Memory loss and bound-state oscillations after a bias quench: two contact sites in a channel

1. What I want to see

A channel is held under bias until t = 0 and then released. How much does the later current know about the contact that existed before t = 0? For noninteracting electrons I expect two answers. If the final one-particle spectrum is absolutely continuous, a local change of the initial contact is forgotten. If the final Hamiltonian has two bound states, an undamped oscillation can survive, with an amplitude that depends on the history. I look for the smallest chain in which both answers can be written down in closed form.

Conventions: the electrons are noninteracting and have one spin direction, the chemical potential is zero, and the initial temperature is zero. A positive current I counts electrons per unit time passing from left to right. Multiplication by e gives the magnitude of the electric current.

2. The contour reduces to one matrix product

Before the quench the one-particle Hamiltonian is h0, afterwards it is h. On the closed time path the thermal part of the contour prepares the occupation matrix f(h0), with elements f_mn = ⟨c_n† c_m⟩. The operators evolve as c_m(t) = Σ_n U_mn(t) c_n, where U(t) = exp(−iht/ħ). Inserting this in the definition of the lesser function gives

G<_mn(t,t') = i⟨c_n†(t') c_m(t)⟩ = i [U(t) f(h0) U†(t')]_mn.

At equal times I need the density matrix ρ(t) = U(t) f(h0) U†(t).

3. The model

I take a model semiconductor channel with one orbital per site. The left half has sites L1, L2, ... and the right half has R1, R2, ..., counted outwards from the contact between L1 and R1. Both halves are infinitely long. The two contact sites are defects of depth D.

After the quench (t > 0): every nearest-neighbour bond, including L1–R1, has the matrix element −γ. The site energies are −D on L1 and R1 and zero elsewhere.

Before the quench (t < 0): the bonds inside the two halves are pinched off. A bias W puts −W/2 on the left sites and +W/2 on the right sites, in addition to −D on the two defects. The contact bond has the matrix element −κ. This κ is the history that I vary.

The numbers use assumed parameters: γ = 25 meV, W = 200 meV, and, for the connected history, κ = 75 meV. For the deep defects I assume D = dγ with d = 3, that is D = 75.0 meV. The disconnected history has κ = 0.

The initial occupations follow at once. Left sites beyond L1 are full and right sites beyond R1 are empty. The contact pair has the levels −D ± √(W²/4 + κ²). Since W/2 > D, the lower one is full and the upper one is empty. The full orbital is

φ = cos θ |L1⟩ + sin θ |R1⟩, with tan 2θ = 2κ/W.

For the connected history sin²θ = 0.100; for the disconnected one θ = 0.

4. Mirror symmetry folds the chain

The final h is mirror symmetric, so I use |n,±⟩ = (|Ln⟩ ± |Rn⟩)/√2. Each parity is a half chain with hopping −γ and a single altered end energy:

h± has end energy −γu±, with u± = d ± 1.

From dρ/dt = −(i/ħ)[h,ρ], the flow into the right half is I = (2γ/ħ) Im ρ_R1,L1. In the parity basis this becomes

I = (2γ/ħ) Im ⟨1,+|ρ|1,−⟩.

I therefore need the block of f(h0) that connects even and odd states. A full left half gives one half of the unit matrix. Replacing L1 by φ changes its first element from 1/2 to (cos 2θ)/2, a change of −sin²θ. The block is

f₊₋ = 1/2 − sin²θ |1⟩⟨1|.

Now I define the return amplitudes A±(t) = ⟨1|exp(−ih±t/ħ)|1⟩, the product P = A₊A₋*, and the scaled time τ = 2γt/ħ. The two half-chain Hamiltonians differ at one site, h₊ − h₋ = −2γ|1⟩⟨1|, so

d/dt ⟨1|exp(−ih₊t/ħ) exp(ih₋t/ħ)|1⟩ = (2iγ/ħ) P(t).

Integrating from t = 0, where the matrix element is 1, and inserting f₊₋, I get the whole current:

I(τ) = (γ/ħ) [ ∫₀^τ Re P(τ') dτ' − 2 sin²θ Im P(τ) ].   (A)

The first term does not contain the initial contact. The second term is the memory. It persists or dies with P.

5. The return amplitude

I drop the parity label and solve a half chain with end energy −γu. For E = −2γ cos k the bulk equation is continued to a fictitious site 0, and the end condition becomes ψ₀ = uψ₁. The solution is

ψ_n ∝ sin(nk) − u sin((n−1)k), 0 < k < π.

Its squared amplitude far from the end is proportional to 1 + u² − 2u cos k. Normalised in k, the weight on the first site is

|ψ₁|² = (2/π) sin²k / (1 + u² − 2u cos k).

For |u| > 1 the same end condition also admits ψ_n ∝ u^(−(n−1)). This is a bound state with

E = −γ(u + 1/u), weight on site 1: Z = 1 − 1/u².

With p = (u + 1/u)/2 the return amplitude is

A(τ) = Z exp(ipτ) + (2/π) ∫₀^π sin²k exp(iτ cos k)/(1 + u² − 2u cos k) dk,   (B)

where the first term is absent for |u| ≤ 1. For u > 1 I expand the denominator in powers of 1/u and use the integral representation of the Bessel functions J_n. The integral term becomes

Σ_{n≥1} i^(n−1) u^(−n−1) [J_(n−1)(τ) + J_(n+1)(τ)].

Counting the bound states for D ≥ 0 is now a matter of reading u± = d ± 1:

D = 0: u± = ±1, no bound state.
0 < D ≤ 2γ: one bound state, of even parity.
D > 2γ: two bound states, one of each parity.

6. No bound state: the contact is forgotten

For D = 0 the weights in (B) reduce to (1 ± cos k)/π, and the amplitudes are A± = J₀(τ) ± iJ₁(τ). Hence P = (J₀ + iJ₁)², with Re P = J₀² − J₁² and Im P = 2J₀J₁. The integral in (A) can be done, because the derivative of τ(J₀² + J₁²) is J₀² − J₁². The result is

I(τ) = (γ/ħ) [ τ(J₀² + J₁²) − 4 sin²θ J₀J₁ ].   (C)

The large-argument form of the Bessel functions gives τ(J₀² + J₁²) → 2/π. So the steady current is

I = 2γ/(πħ),

whatever κ was. With the assumed γ this is 3.87 × 10⁻⁶ A after multiplication by e. The memory term is bounded by its modulus: since |P| = J₀² + J₁², it cannot exceed (γ/ħ) 2 sin²θ (J₀² + J₁²), which falls as 1/τ.

The steady value also agrees with the Landauer formula for a full left lead and an empty right lead. The uniform chain transmits with probability 1 over a band of width 4γ, and 4γ/(2πħ) = 2γ/(πħ).

7. One bound state: still forgotten

One bound state leaves one amplitude alive, but (A) contains the product of two. The case D = γ shows it in one line. Here u₋ = 0 and (B) gives A₋ = 2J₁(τ)/τ. Unitarity gives |A₊| ≤ 1, so

|Im P| ≤ 2|J₁(τ)|/τ → 0.

The even bound state goes on turning its phase, but it has no undamped odd partner to interfere with.

For any other D in 0 < D ≤ 2γ, A₋ is the Fourier integral of an integrable density. The Riemann–Lebesgue lemma sends it to zero, and P follows.

8. Two bound states: the oscillation that stays

For D > 2γ both amplitudes keep a bound part. Let w = p₊ − p₋. The part of P that does not decay is Z₊Z₋ exp(iwτ). Its real part integrates to Z₊Z₋ sin(wτ)/w. With (A), the undamped current is

I_ac = (γ/ħ) Z₊Z₋ [1/w − 2 sin²θ] sin(wτ).

The algebra in d is short: w = (d² − 2)/(d² − 1), 1/w = 1 + 1/(d² − 2), and Z₊Z₋ = d²(d² − 4)/(d² − 1)². So

I_ac = (γ/ħ) · d²(d² − 4)/(d² − 1)² · [cos 2θ + 1/(d² − 2)] · sin ωt,   (D)

ħω = E₋ − E₊ = 2γ(d² − 2)/(d² − 1).

The amplitude vanishes at d = 2, where the odd bound state merges with the band edge. For d → ∞ it tends to (γ/ħ) cos 2θ and ħω tends to 2γ, which is the oscillation of an isolated pair of sites.

The remaining part of P gives a direct current. I extend the time integral to infinity and use Parseval's theorem. Products of a bound part and a band part integrate to zero, because the bound energies lie outside the band. The two band parts give, with z = cos k,

I_dc = (γ/(πħ)) ∫₋₁¹ T(z) dz,

T(z) = 4(1 − z²) / [(1 + u₊² − 2u₊z)(1 + u₋² − 2u₋z)].

T is the transmission probability through the two defects, so this is the Landauer current again. Partial fractions yield

I_dc = (γ/ħ) · K/(π(d² − 1)),   (E)

K = −2 + [(p₊² − 1)Λ₊ − (p₋² − 1)Λ₋]/(p₊ − p₋), Λ± = 2 ln[(u± + 1)/(u± − 1)].

The angle θ does not occur in (E). The mean current forgets the contact even when the oscillation remembers it.

9. Numbers for the deep defects

With d = 3 and the assumed γ:

Even bound state: E₊ = −106.2 meV
Odd bound state: E₋ = −62.50 meV
Oscillation quantum: ħω = 43.75 meV
Period: 2π/ω = 94.5 fs
Direct current: 0.0275 γ/ħ, or 1.68 × 10⁻⁷ A
Oscillation amplitude, κ = 0: 0.804 γ/ħ, or 4.89 × 10⁻⁶ A
Oscillation amplitude, κ = 75 meV: 0.663 γ/ħ, or 4.03 × 10⁻⁶ A

For both histories the amplitude exceeds the direct part. In the long-time state the current through the contact therefore reverses its sign in every period, while its mean still points from left to right. Connecting the two sites before the quench makes the oscillation weaker.

Next I evaluate (C) for D = 0, and (A) with the Bessel series for D = 3γ. Currents are in units of γ/ħ; "conn." stands for κ = 75 meV.

τ | t (fs) | D = 0, κ = 0 | D = 0, conn. | D = 3γ, κ = 0 | D = 3γ, conn.
5 | 65.8 | 0.6942 | 0.6710 | -0.6979 | -0.5735
10 | 132 | 0.6237 | 0.6280 | 0.5307 | 0.4407
20 | 263 | 0.6473 | 0.6428 | -0.7588 | -0.6207

For the last row, the limiting form I_dc + I_ac of the deep-defect case gives -0.7564 for κ = 0 and -0.6192 for the connected history.

The difference between the two histories has a simple fate in each case. For D = 0 it is −4 sin²θ J₀J₁ and goes to zero. For the deep defects it tends to −2 sin²θ Z₊Z₋ sin ωt, an oscillation of amplitude 0.141 γ/ħ that does not decay.

The modulus |P(τ)|, which multiplied by 2 sin²θ γ/ħ bounds the memory term in (A), is plotted against the scaled time for D = 0, D = γ and D = 3γ, that is for zero, one and two bound states. It decays towards zero in the first two cases, while with two bound states it settles near Z₊Z₋ = 0.703.

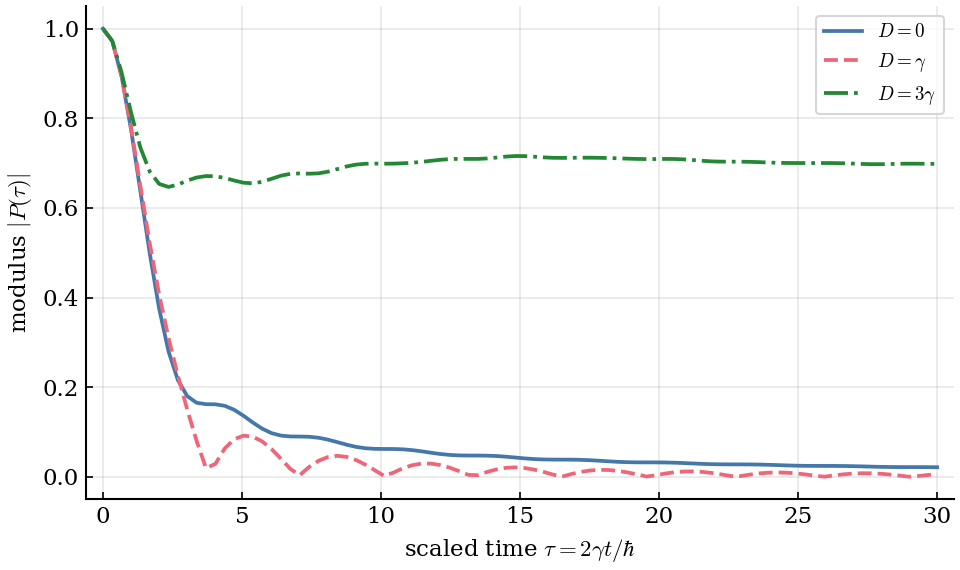

10. Comparison with the general statement

I now drop the special chain. Let two initial preparations differ by δf, a matrix of finite rank, and let j be a current operator that acts on finitely many sites. The currents differ by

δI(t) = Tr[j U(t) δf U†(t)].

This is a finite sum of products of one amplitude ⟨m|U(t)|χ⟩ and one conjugate amplitude. I split each amplitude into its bound part and its continuous part. If the continuous spectrum is absolutely continuous, the second part is the Fourier integral of an integrable function of energy and vanishes at long times by the Riemann–Lebesgue lemma. The bound parts are bounded, so every product that contains a continuous part vanishes as well. With finitely many bound states b, what remains is

δI(t) → Σ_{b,b'} ⟨b|δf|b'⟩ ⟨b'|j|b⟩ exp[−i(e_b − e_b')t/ħ].

Without bound states the sum is empty and the difference between the currents dies. This is section 6. If both preparations approach a steady current, it is the same one.

With one bound state the sum has a single constant term, ⟨b|δf|b⟩⟨b|j|b⟩. In my chain j connects opposite parities, so ⟨b|j|b⟩ = 0 and nothing is left. This is section 7.

With two bound states of different energy, the off-diagonal terms turn at the frequency (e_b − e_b')/ħ. The same bound–bound sum, taken with the full f(h0) in place of δf, must reproduce (D). The bound states of section 5 are √Z± u±^(−(n−1)), and their matrix element of f(h0) is a geometric series:

⟨b₊|f(h0)|b₋⟩ = √(Z₊Z₋) [ (1/2) Σ_{n≥0} (u₊u₋)^(−n) − sin²θ ].

The series sums to (d² − 1)/(d² − 2), which is 1/w. The weights on the contact sites supply another factor √(Z₊Z₋), and the current formula of section 4 supplies 2γ/ħ. The product is

(γ/ħ) Z₊Z₋ [1/w − 2 sin²θ] sin ωt,

the undamped current found in section 8 by integrating P.

The history enters through ⟨b|f(h0)|b'⟩ and the frequency through h alone. A pair of bound states is necessary for the persistent oscillation, but it contributes only if both this matrix element and ⟨b'|j|b⟩ are nonzero.